\section*{How does nanosheet width variation respond to a shorter gate pitch?}

\textbf{Question.} The width $w(x)$ of my nanosheet varies along the current direction $x$. I cut the sheet into segments one contacted gate pitch long, $P=$ 48 nm. My model is a stationary width with mean $\mu$, an assumed standard deviation $\sigma=$ 1 nm, and covariance $\sigma^2e^{-|u|/\xi}$ at separation $u$, with an assumed correlation length $\xi=$ 16 nm. What happens to the variance inside segments and to the variance between segment means if I

(a) halve $P$,
(b) halve $\xi$, or
(c) double $\sigma$,

each time keeping the other two fixed?

\bigskip
\textbf{Answer.} In (a), variance moves from inside the segments to between them. In (b), it moves back the other way. In (c), both parts grow fourfold.

\textbf{The constraint.} For one segment, define the mean and the inside variance, normalised by the length $P$:
\begin{equation}
m=\frac1P\int_0^P w\,dx,\qquad S=\frac1P\int_0^P (w-m)^2\,dx .
\end{equation}
Write $w-\mu=(w-m)+(m-\mu)$ and square. The cross term integrates to zero, because $w-m$ has zero average over the segment. Hence
\begin{equation}
\frac1P\int_0^P (w-\mu)^2\,dx=S+(m-\mu)^2 .
\end{equation}
Now take the expectation over the ensemble of segments. Stationarity makes the left side $\sigma^2$, so
\begin{equation}
V_{\rm in}+V_{\rm b}=\sigma^2,\qquad V_{\rm in}=\langle S\rangle,\quad V_{\rm b}=\langle (m-\mu)^2\rangle .
\end{equation}
This step used stationarity and finite variance, but not the form of the covariance.

\textbf{Reasoning first.} The variance of $m$ is the covariance averaged over all pairs of points in the segment. Collecting pairs by separation $u=Ps$ gives
\begin{equation}
V_{\rm b}=2\sigma^2\int_0^1(1-s)\,e^{-Ps/\xi}\,ds .
\end{equation}

\begin{itemize}
\item \textbf{(a)} A smaller $P$ raises the exponential, so $V_{\rm b}$ rises. The product
\begin{equation}
P\,V_{\rm b}=2\sigma^2\int_0^P\Bigl(1-\frac uP\Bigr)e^{-u/\xi}\,du
\end{equation}
falls when $P$ falls, since both the weight and the range shrink. Halving $P$ therefore multiplies $V_{\rm b}$ by a factor between 1 and 2. With $\sigma$ fixed, $V_{\rm in}$ loses what $V_{\rm b}$ gains.
\item \textbf{(b)} $V_{\rm b}/\sigma^2$ depends on $P/\xi$ alone, so halving $\xi$ acts like doubling $P$. The factor on $V_{\rm b}$ lies between $1/2$ and 1, and $V_{\rm in}$ gains the difference.
\item \textbf{(c)} $P/\xi$ is unchanged, so the division is unchanged and both parts scale as $\sigma^2$.
\end{itemize}

\textbf{Then the calculation.} With $a=P/\xi$, the integral is
\begin{equation}
V_{\rm b}=\sigma^2\,\frac{2\,(a-1+e^{-a})}{a^2},\qquad V_{\rm in}=\sigma^2-V_{\rm b}.
\end{equation}
For your model this gives, with variances in nm$^2$:

\begin{center}
\begin{tabular}{lcccc}
Case & $V_{\rm b}$ & $V_{\rm in}$ & Sum & Factor on $V_{\rm b}$\\
\hline
Start & 0.456 & 0.544 & 1 & 1\\
(a) $P$ halved & 0.643 & 0.357 & 1 & 1.41\\
(b) $\xi$ halved & 0.278 & 0.722 & 1 & 0.610\\
(c) $\sigma$ doubled & 1.82 & 2.18 & 4 & 4
\end{tabular}
\end{center}

The factors for (a) and (b) lie within the predicted bounds. Halving the pitch transfers 0.187 nm$^2$ from inside the segments to between them.

The plot below shows both parts as shares of $\sigma^2$ against $P/\xi$, with your cases marked. Halving $P$ moves you left, where more of the variance lies between segment means, and halving $\xi$ moves you right, where more of it lies inside the segments. Doubling $\sigma$ leaves you at the starting point, because the shares depend on $P/\xi$ alone.

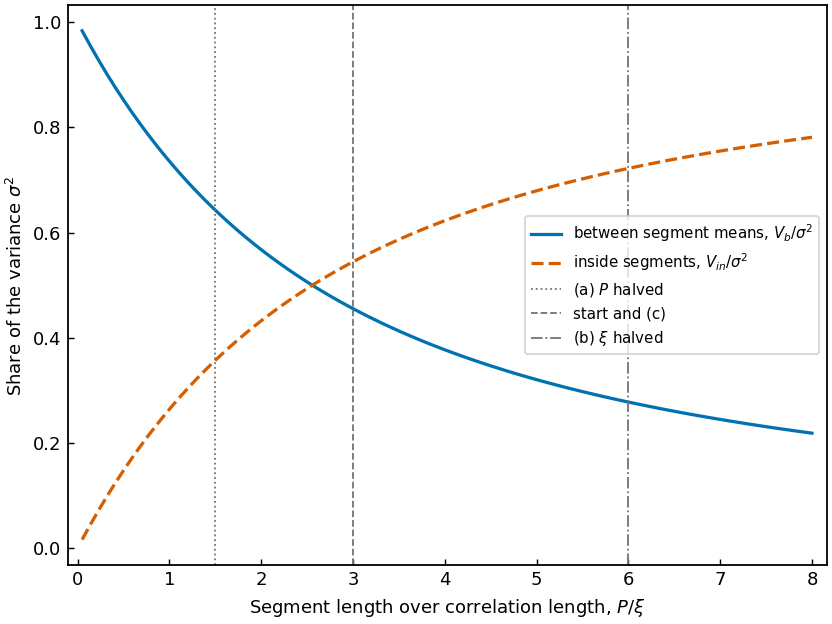

As $P/\xi\to\infty$, $V_{\rm b}\to0$ and $V_{\rm in}\to\sigma^2$, so $\sigma^2$ is also the variance along an infinitely long sheet. The roughness missing inside a short segment is thus equal to the variance between segment means. A lower $V_{\rm in}$ after shortening the pitch does not mean a smoother sheet: in (a), $\sigma$ never changed.